\paragraph{1. Premises.}
We set $\hbar=1$. The $f$ shell has $l=3$ and $14$ spin orbitals built on one radial function. It holds a fixed number $n$ of electrons and $n_h=14-n$ holes. Its Hamiltonian is
\begin{equation}
H=H_C+\zeta X,\qquad X=\sum_{i=1}^{n}\mathbf l_i\cdot\mathbf s_i,\qquad \zeta>0,
\label{eq:H}
\end{equation}
where $H_C$, the Coulomb interaction within the shell, commutes with the total orbital angular momentum $\mathbf L$ and the total spin $\mathbf S$. A term is a multiplet of given $L$ and $S$, and a level is a multiplet of given $J$. The operator $\hat n_j$ counts the electrons in the subshell $j=5/2$ (six orbitals) or $j=7/2$ (eight orbitals). We write $n_j=\langle\hat n_j\rangle$ and denote the hole numbers by $h_j=2j+1-n_j$.

\paragraph{2. The occupation formula needs no coupling scheme.}
For one electron, squaring $\mathbf j=\mathbf l+\mathbf s$ gives
\begin{equation}
\mathbf l\cdot\mathbf s=\frac12\Big[j(j+1)-12-\frac34\Big]=
\begin{cases}3/2, & j=7/2,\\ -2, & j=5/2.\end{cases}
\end{equation}
A one-body operator that is diagonal in a one-electron basis is the sum of its eigenvalues times the number operators of that basis. Hence $X=\frac32\hat n_{7/2}-2\hat n_{5/2}$ is an operator identity, and in any state
\begin{equation}
\langle X\rangle=\frac32 n_{7/2}-2n_{5/2},\qquad
w\equiv n_{7/2}-\frac43 n_{5/2}=\frac23\langle X\rangle .
\label{eq:X}
\end{equation}
Together with $n=n_{5/2}+n_{7/2}$ this gives
\begin{equation}
n_{5/2}=\frac{3n-2\langle X\rangle}{7},\qquad
n_{7/2}=\frac{4n+2\langle X\rangle}{7},\qquad
h_{5/2}=\frac{3n_h+2\langle X\rangle}{7}.
\label{eq:occ}
\end{equation}
At fixed $n$ one number therefore fixes both occupations. For $\langle X\rangle=0$ they stand in the ratio $6:8$ of the degeneracies.

\paragraph{3. The $LS$ limit: one determinant fixes the constant.}
The $LS$ limit is $\zeta\to0^+$, in which $X$ is diagonalised within the lowest term of $H_C$. We take Hund's first two rules as a premise: this term has the largest $S$ and, for that $S$, the largest $L$. Each $\mathbf l_i\cdot\mathbf s_i$ is the product of an orbital vector and a spin vector. The Wigner--Eckart theorem, applied in the two spaces separately, then gives $X=\lambda\,\mathbf L\cdot\mathbf S$ within the term, with one constant $\lambda$.

To find $\lambda$, take the state $M_L=L$, $M_S=S$, in which $\langle\mathbf L\cdot\mathbf S\rangle=LS$. It is a single determinant of orbitals $|m,m_s\rangle$. The ladder parts $l_\pm s_\mp$ have no diagonal elements, so $\langle X\rangle=\sum m\,m_s$, summed over the occupied orbitals.

For $1\le n\le6$ all spins point up and occupy $m=3,2,\dots,4-n$. Thus $S=n/2$, $L=n(7-n)/2$ and $\langle X\rangle=L/2$. For $8\le n\le13$ the seven up spins have $\sum m=0$. The down spins carry all of $L=n_h(7-n_h)/2$, with $S=n_h/2$, and $\langle X\rangle=-L/2$. Division by $LS$ yields
\begin{equation}
\lambda=+\frac1{2S}\quad(1\le n\le6),\qquad
\lambda=-\frac1{2S}\quad(8\le n\le13).
\end{equation}

\paragraph{4. Why $L+1$ appears below half filling and $L$ above.}
In a level $J$ of the term, $\mathbf L\cdot\mathbf S=\frac12[J(J+1)-L(L+1)-S(S+1)]$. For $\lambda>0$ the smallest $J$ lies lowest. Since $L=(7-n)S\ge S$ for $1\le n\le6$, this is $J=L-S$, where $\mathbf L\cdot\mathbf S=-S(L+1)$. For $\lambda<0$ the lowest level is $J=L+S$, where $\mathbf L\cdot\mathbf S=LS$. The spin cancels against $\lambda$ in both cases:
\begin{equation}
X_{LS}=\begin{cases}-(L+1)/2, & 1\le n\le6,\\ -L/2, & 7\le n\le14.\end{cases}
\label{eq:LS}
\end{equation}
The cases $n=7$ and $n=14$ belong to the second line because an orbital vector has no matrix elements within a term with $L=0$. The empty shell has $X=0$ and is excluded from the first line.

\paragraph{5. The $jj$ limit is the minimum of $X$.}
The $jj$ limit is $\zeta\to\infty$ at fixed $H_C$, in which the ground state belongs to the lowest eigenvalue of $X$. By note 2 this is reached by filling $j=5/2$ first. Beyond six electrons each further one adds $3/2$ to the value $-12$, so
\begin{equation}
X_{jj}=\begin{cases}-2n, & 0\le n\le6,\\ -\frac32 n_h, & 6\le n\le14.\end{cases}
\label{eq:jj}
\end{equation}
For $f^6$ the Hund term has $L=S=3$, so $X_{LS}=-2$ while $X_{jj}=-12$. Equation~\eqref{eq:occ} turns these into $n_{5/2}=22/7$ and $n_{5/2}=6$. The $LS$ value exceeds the statistical value $18/7$, because an arbitrarily small $\zeta$ already selects one level of the term.

\paragraph{6. Why $\langle X\rangle$ can serve as a scale.}
Let $\langle\;\rangle_1$ and $\langle\;\rangle_2$ refer to ground states of Eq.~\eqref{eq:H} with $\zeta_1<\zeta_2$ and the same $H_C$. Using each as a trial state for the other Hamiltonian gives
\begin{equation}
\begin{aligned}
\langle H_C\rangle_1+\zeta_1\langle X\rangle_1&\le\langle H_C\rangle_2+\zeta_1\langle X\rangle_2,\\
\langle H_C\rangle_2+\zeta_2\langle X\rangle_2&\le\langle H_C\rangle_1+\zeta_2\langle X\rangle_1 .
\end{aligned}
\end{equation}
The sum of the two inequalities is $(\zeta_2-\zeta_1)(\langle X\rangle_2-\langle X\rangle_1)\le0$. Thus $\langle X\rangle$ cannot rise with $\zeta$, and
\begin{equation}
\eta=\frac{\langle X\rangle-X_{LS}}{X_{jj}-X_{LS}}
\label{eq:eta}
\end{equation}
runs monotonically from $0$ in the $LS$ limit to $1$ in the $jj$ limit. It is defined for $2\le n\le12$; for the other fillings Eqs.~\eqref{eq:LS} and \eqref{eq:jj} leave no interval between the limits.

Since $X$ commutes with $\mathbf J$, its restriction to one level is a multiple of the unit matrix. Every superposition or mixture of the states of that level has the same $\langle X\rangle$. A crystal field treated within the level therefore changes neither $n_j$ nor $\eta$.

\paragraph{7. What is summed in the absorption.}
Three premises define the intensities. First, the initial state $|0\rangle$ has a full $3d$ core, with subshells $j_c=5/2$ and $3/2$, and an arbitrary state of the $4f$ shell with $n_h>0$. Second, the transitions are electric dipole transitions $3d\to4f$ with one common radial integral. Third, an intensity is a squared matrix element, summed over the three polarisations $q=0,\pm1$ and over a set of final states. The transition operators are
\begin{equation}
T_q=\sum_{\mu\kappa}t^q_{\mu\kappa}\,f^\dagger_\mu d_\kappa,\qquad
t^q_{\mu\kappa}=N\langle\mu|\hat r_q|\kappa\rangle .
\end{equation}
Here $f^\dagger_\mu$ creates a $4f$ electron, $d_\kappa$ removes a $3d$ electron, $\hat r_q$ is a spherical component of the radial unit vector, and $N$ is a constant that cancels from ratios.

Let $P$ and $Q=1-P$ project on the final states whose core hole has $j_c=5/2$ and $j_c=3/2$, respectively. By completeness the two intensities are $I_{5/2}=\sum_q\langle0|T_q^\dagger PT_q|0\rangle$ and the same with $Q$ for $I_{3/2}$. The full core gives $\langle d^\dagger_{\kappa'}d_\kappa\rangle=\delta_{\kappa\kappa'}$, so the core operators drop out:
\begin{equation}
I_{j_c}=\sum_{\mu\nu}\langle f_\nu f^\dagger_\mu\rangle K^{j_c}_{\mu\nu},\qquad
K^{j_c}_{\mu\nu}=\sum_q\sum_{\kappa\in j_c}t^q_{\mu\kappa}\,(t^q_{\nu\kappa})^* .
\end{equation}
The sums cover all polarisations and a complete core subshell, so $K^{j_c}$ commutes with rotations. Each $j$ occurs once in the $f$ shell. By Schur's lemma $K^{j_c}$ is then diagonal in the basis $|j,m_j\rangle$, with a value $p(j_c|j)$ independent of $m_j$, and
\begin{equation}
I_{j_c}=p(j_c|\tfrac72)\,h_{7/2}+p(j_c|\tfrac52)\,h_{5/2}.
\label{eq:Ip}
\end{equation}
The polarisation sum has thus removed the off-diagonal elements of the $4f$ density matrix, whatever the symmetry of $|0\rangle$.

\paragraph{8. The four weights follow from counting.}
The sum $K^{5/2}+K^{3/2}$ runs over the whole $3d$ shell. It does not act on spin and is invariant under orbital rotations, so it is a multiple of the unit matrix. We choose $N$ to make it the unit matrix, which means $p(\frac52|j)+p(\frac32|j)=1$ for both $j$.

A dipole operator changes the one-electron angular momentum by at most one unit. Hence $p(\frac32|\frac72)=0$ and $p(\frac52|\frac72)=1$.

The invariance argument also applies with the two shells interchanged: every core spin orbital has the same total strength into an empty $f$ shell. That shell has total strength $14$, of which the six orbitals with $j_c=5/2$ supply $6/10$. Equation~\eqref{eq:Ip} with $h_{7/2}=8$ and $h_{5/2}=6$ now reads
\begin{equation}
8+6\,p(\tfrac52|\tfrac52)=\frac{6}{10}\cdot14 ,
\end{equation}
so $p(\frac52|\frac52)=1/15$ and $p(\frac32|\frac52)=14/15$. For any initial state, therefore,
\begin{equation}
I_{5/2}=h_{7/2}+\frac1{15}h_{5/2},\qquad
I_{3/2}=\frac{14}{15}h_{5/2},\qquad
I_{5/2}+I_{3/2}=n_h .
\label{eq:I}
\end{equation}

\paragraph{9. The sum rule.}
Define $B_0=I_{5/2}/(I_{5/2}+I_{3/2})$. Inserting $h_{5/2}$ from Eq.~\eqref{eq:occ} into Eq.~\eqref{eq:I} gives
\begin{equation}
B_0=1-\frac{14}{15}\frac{h_{5/2}}{n_h}
=\frac35-\frac4{15}\frac{\langle X\rangle}{n_h}
=\frac35-\frac25\frac{w}{n_h}.
\label{eq:B0}
\end{equation}
The constant $3/5$ is the share of the core orbitals that have $j_c=5/2$. A ground state of Eq.~\eqref{eq:H} has $\langle X\rangle\le X_{LS}\le0$ and hence $B_0\ge3/5$. For $f^6$ the ratio is $2/3$ in the $LS$ limit and $1$ in the $jj$ limit, where no $j=5/2$ hole is left to accept a $j_c=3/2$ electron. At known $n$, Eq.~\eqref{eq:B0} can be solved for the occupation:
\begin{equation}
n_{5/2}=6-\frac{15}{14}\,n_h\,(1-B_0).
\end{equation}

\paragraph{10. Where the core--valence correction enters.}
The ratio $B_0$ sorts the final states by $j_c$, whereas an edge sorts them by energy. For a $d$ electron $\mathbf l\cdot\mathbf s$ equals $1$ at $j_c=5/2$ and $-3/2$ at $j_c=3/2$. With a core spin--orbit constant $\zeta_c>0$, removing that electron changes the energy by $-\zeta_c$ or $+\frac32\zeta_c$. Up to a constant the final-state Hamiltonian is
\begin{equation}
H_f=\Delta_cQ+H+V,\qquad \Delta_c=\frac52\zeta_c ,
\end{equation}
where $V$ is the interaction of the core hole with the $4f$ electrons. We assume that $\Delta_c$ exceeds the spread of the eigenvalues of $H+V$. By Weyl's inequalities the final states then form two separate groups, the lower edge $M_5$ and the upper edge $M_4$.

Let $P'$ project on the lower group. The total intensity remains $n_h$ by completeness, so the branching ratio $B=I(M_5)/[I(M_5)+I(M_4)]$ is
\begin{equation}
B=\frac35-\frac25\frac{w}{n_h}+\delta B,\qquad
\delta B=\frac1{n_h}\sum_q\langle0|T_q^\dagger(P'-P)T_q|0\rangle .
\label{eq:B}
\end{equation}
The operator $H$ does not act on the core and commutes with $P$. If $V$ commutes with $P$ as well, then $P'=P$ and $\delta B=0$. Otherwise, to first order in $1/\Delta_c$, a state $|\psi\rangle$ of the lower group acquires the admixture $-QV|\psi\rangle/\Delta_c$. This gives $P'-P=-(QVP+PVQ)/\Delta_c$ to the same order, and
\begin{equation}
\delta B=-\frac{2}{n_h\Delta_c}\,\mathrm{Re}\sum_q\langle0|T_q^\dagger PVQ\,T_q|0\rangle+O(\Delta_c^{-2}).
\label{eq:dB}
\end{equation}
The correction is linear in $V$ because the transition amplitudes into the two core subshells interfere.

\paragraph{11. A solvable case of the correction.}
Take $n=0$ and neglect $\zeta$, so that $H$ is constant among the final states. The normalised states $|q\rangle\propto T_q|0\rangle$ have $J=1$, $M_J=q$, and by Eq.~\eqref{eq:B0} the weights $3/5$ in $P$ and $2/5$ in $Q$. Choose the model interaction $V=g\sum_q|q\rangle\langle q|$ with $0\le g<\Delta_c$. In the basis of the normalised vectors $P|q\rangle$ and $Q|q\rangle$, each $q$ has the block
\begin{equation}
H_f=\begin{pmatrix}\frac35g&\frac{\sqrt6}{5}g\\[2pt] \frac{\sqrt6}{5}g&\Delta_c+\frac25g\end{pmatrix},\qquad
E_-=\frac{\Delta_c+g}{2}-\frac12\sqrt{\Delta_c^2-\frac25g\Delta_c+g^2},
\end{equation}
where $E_-$ is the lower eigenvalue. The weight of $|q\rangle$ in the lower eigenstate is $B$, and by the Hellmann--Feynman theorem it equals $\partial E_-/\partial g$. With $x=g/\Delta_c$,
\begin{equation}
B=\frac12+\frac{1-5x}{10\sqrt{1-\frac25x+x^2}}=\frac35-\frac{12}{25}x+O(x^2).
\end{equation}
The linear term is $-2\cdot\frac35\cdot\frac25\,x$, as Eq.~\eqref{eq:dB} requires. Here $w=0$ for every $g$ while $B$ varies with $g$, so $\delta B$ is not determined by $w$.

\paragraph{12. Two electrons: the matrix of $X$ from its eigenvalues.}
Antisymmetry allows the $f^2$ terms with even $L+S$. Three of them contain $J=4$, and we order these states as $^3H_4$, $^1G_4$, $^3F_4$. Within a triplet each $\mathbf s_i$ acts as $\mathbf S/2$, so $X$ acts as $\frac12\mathbf L\cdot\mathbf S$. This gives the diagonal elements $-3$ for $^3H_4$ and $3/2$ for $^3F_4$. Within a singlet the spin vectors have no matrix elements. An orbital vector changes $L$ by at most one, so $^3H_4$ is not coupled to $^3F_4$. With phases chosen to make the remaining elements positive,
\begin{equation}
X=\begin{pmatrix}-3&u&0\\ u&0&v\\ 0&v&\frac32\end{pmatrix}.
\label{eq:Xm}
\end{equation}
The configurations $(\frac52)^2$, $(\frac52,\frac72)$ and $(\frac72)^2$ each contain $J=4$ once. By note 2 the eigenvalues of this matrix are therefore $-4$, $-\frac12$ and $3$. The trace of $X^2$ and the determinant give
\begin{equation}
9+\frac94+2(u^2+v^2)=16+\frac14+9,\qquad 3v^2-\frac32u^2=6,
\end{equation}
with the solution $u^2=10/3$ and $v^2=11/3$.

\paragraph{13. Two electrons: the ground level.}
The multipole expansion of the Coulomb interaction, with Slater integrals $F^k$, gives the term energies in terms of $3j$ and $6j$ symbols:
\begin{equation}
E_L=(-1)^L\,(2l+1)^2\sum_{k=0,2,4,6}F^k
\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^{2}
\begin{Bmatrix}3&3&L\\3&3&k\end{Bmatrix}.
\label{eq:EL}
\end{equation}
The $k=0$ part equals $F^0$ for every term. We measure energies from $^3H$ and write $\Delta_G=E_4-E_5$ and $\Delta_F=E_3-E_5$.

Assume that every other term lies more than $\zeta$ above $^3H$. The trial state $^3H_4$ has the energy $-3\zeta$. A level with $J\le3$ contains no $^3H$ and has $\langle X\rangle\ge-4$, so it lies above $\zeta-4\zeta=-3\zeta$. A level with $J\ge5$ contains no $(\frac52)^2$, so it lies at or above $-\zeta/2$. The ground level thus has $J=4$.

Its energy $E$ is the lowest eigenvalue of $\mathrm{diag}(0,\Delta_G,\Delta_F)+\zeta X$. The first and third rows of the eigenvalue equation give the ratios of the normalised amplitudes,
\begin{equation}
\frac{c_G}{c_H}=\frac{E+3\zeta}{u\zeta},\qquad
\frac{c_F}{c_G}=\frac{v\zeta}{E-\Delta_F-\frac32\zeta},
\label{eq:c}
\end{equation}
and Eq.~\eqref{eq:Xm} gives
\begin{equation}
\langle X\rangle=-3c_H^2+\frac32c_F^2+2u\,c_Hc_G+2v\,c_Gc_F .
\label{eq:Xc}
\end{equation}
For $n=2$ the limits are $X_{LS}=-3$ and $X_{jj}=-4$, and $n_h=12$. Equations~\eqref{eq:eta}, \eqref{eq:occ} and \eqref{eq:B0} become
\begin{equation}
\eta=-3-\langle X\rangle,\qquad n_{5/2}=\frac{12+2\eta}{7},\qquad B_0=\frac23+\frac{\eta}{45}.
\label{eq:f2}
\end{equation}

For small $\zeta$, perturbation theory gives $c_G=-u\zeta/\Delta_G+O(\zeta^2)$ and $c_F=O(\zeta^2)$. Hence
\begin{equation}
\eta=\frac{20}{3}\frac{\zeta}{\Delta_G}+O(\zeta^2),\qquad
1-c_H^2=\frac{10}{3}\frac{\zeta^2}{\Delta_G^2}+O(\zeta^3).
\end{equation}
The occupations change in first order, through the cross term $2u\,c_Hc_G$, whereas the weight of the Hund term changes in second order.

\paragraph{14. Illustration: Pr$^{3+}$ in PrB$_6$.}
We model the praseodymium site as a $4f^2$ ion whose crystal field acts within the lowest level, so that by note 6 the field drops out. The assumed parameters are $F^2=9$~eV, $F^4=6$~eV, $F^6=4$~eV and $\zeta=0.09$~eV. The following numbers are results of this model.

Equation~\eqref{eq:EL} gives $\Delta_G=0.665$~eV and $\Delta_F=0.551$~eV. The latter is the smallest excitation energy of a term and exceeds $\zeta$, so the ground level has $J=4$. Diagonalisation gives $E=-0.299$~eV, and Eq.~\eqref{eq:c} gives $c_H=0.984$, $c_G=-0.173$ and $c_F=0.030$. Equations~\eqref{eq:Xc}, \eqref{eq:X}, \eqref{eq:occ} and \eqref{eq:B0} then yield the middle row of the table.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $\langle X\rangle$ & $w$ & $n_{5/2}$ & $n_{7/2}$ & $B_0$\\
\hline
$LS$ limit & $-3.000$ & $-2.000$ & $1.714$ & $0.286$ & $0.6667$\\
model ion & $-3.549$ & $-2.366$ & $1.871$ & $0.129$ & $0.6789$\\
$jj$ limit & $-4.000$ & $-2.667$ & $2.000$ & $0$ & $0.6889$\\
\hline
\end{tabular}
\end{center}

The ground level has $96.9$\% of its weight in $^3H_4$, yet $\eta=0.549$ places its occupations more than halfway from the $LS$ limit to the $jj$ limit. The whole interval between the limits corresponds to a change of $1/45$ in $B_0$. By Eqs.~\eqref{eq:B} and \eqref{eq:f2}, using the edge ratio $B$ in place of $B_0$ returns $\eta+45\,\delta B$ instead of $\eta$. To fix $\eta$ of this ion to within $1/10$, the difference $B-\delta B$ must be known to within $0.0022$.

Compared with the weight $1-c_H^2$ of the ground level outside $^3H_4$, the occupation measure $\eta$ leaves the $LS$ limit at much smaller $\zeta$, as the plot shows for fixed $\Delta_G=0.665$~eV and $\Delta_F=0.551$~eV. The former starts in second order and the latter in first, so at the model value $\zeta=0.09$~eV they stand at $0.031$ and $0.549$, respectively. Even in the $jj$ limit, where $\eta$ reaches $1$, the weight outside $^3H_4$ rises only to $0.252$.

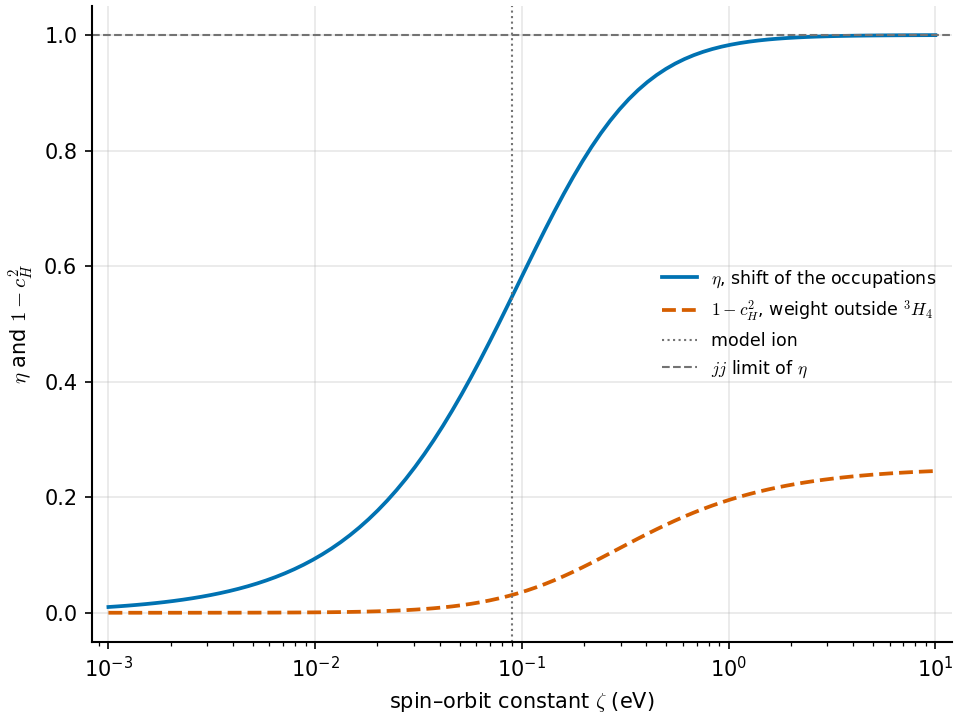

